Two electrons share one orbital spread over two sites, L and R, with hopping energy $t$ between them. A perturbation $\lambda$ lowers one site's level, raises the other's and strengthens the hopping. Instead of finding the new lowest-energy state exactly, we can keep the old state ("frozen") or add the response that is proportional to $\lambda$ ("first-order"). How much energy does each shortcut get wrong in this small model?

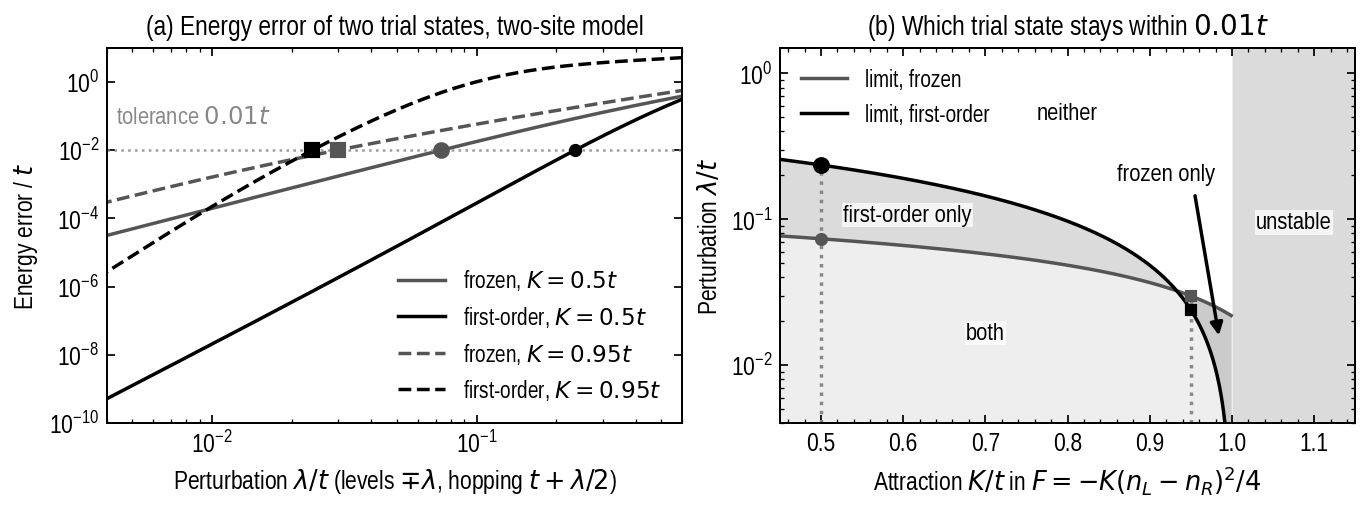

**What is drawn.** Panel (a), on the left, plots energy error upwards against perturbation, both on logarithmic scales. Grey curves are frozen states, black ones first-order states. Solid lines belong to an attraction $K=0.5t$, dashed lines to $K=0.95t$; this attraction favours unequal occupation of the sites. All four curves rise. The solid black one starts far below the others and climbs most steeply over most of the range. The dashed black one starts below its grey partner, crosses it, then flattens at the top right. A dotted horizontal line marks an error of $0.01t$, with circles and squares where the curves meet it.

Panel (b), on the right, carries those marks over to a map, with attraction across and perturbation upwards. Both limiting curves fall to the right, the black one from higher up. They cross near $K=0.93t$, and black then plunges. Below both curves, both methods meet the tolerance; above both, neither does. The large area between them, left of the crossing, is "first-order only"; a small dark wedge to its right is "frozen only". From $K=t$ onwards, a grey band says "unstable".

**What it means.** Follow the solid curves from $\lambda/t=0.1$ down to $0.01$. The grey error falls by about two powers of ten, the black by about four. Energy is flat around its minimum, so a small error in the state enters squared. The frozen state is wrong by an amount proportional to $\lambda$, giving an energy error proportional to $\lambda^2$. The first-order state is wrong only by $\lambda^2$, giving $\lambda^4$.

The setting $K$ decides how far this advantage reaches. The first-order shift is proportional to $\lambda/(t-K)$. Raising $K$ from $0.5t$ to $0.95t$ shrinks the denominator from $0.5t$ to $0.05t$, so the same push produces ten times the correction. The true state responds less than this straight-line prediction, and the correction overshoots. Far enough, it does more harm than no correction at all: that is the dark wedge. At $K=t$ the predicted response becomes infinite, and beyond it equal sharing is no longer an energy minimum from which to start.

The tolerance is a setting too. In panel (a), slide the dotted line down to $10^{-3}$. It now passes below the crossing of the dashed curves and meets grey before black, so at $K=0.95t$ the first-order state has the wider range again. Demanding more accuracy reverses the choice of method.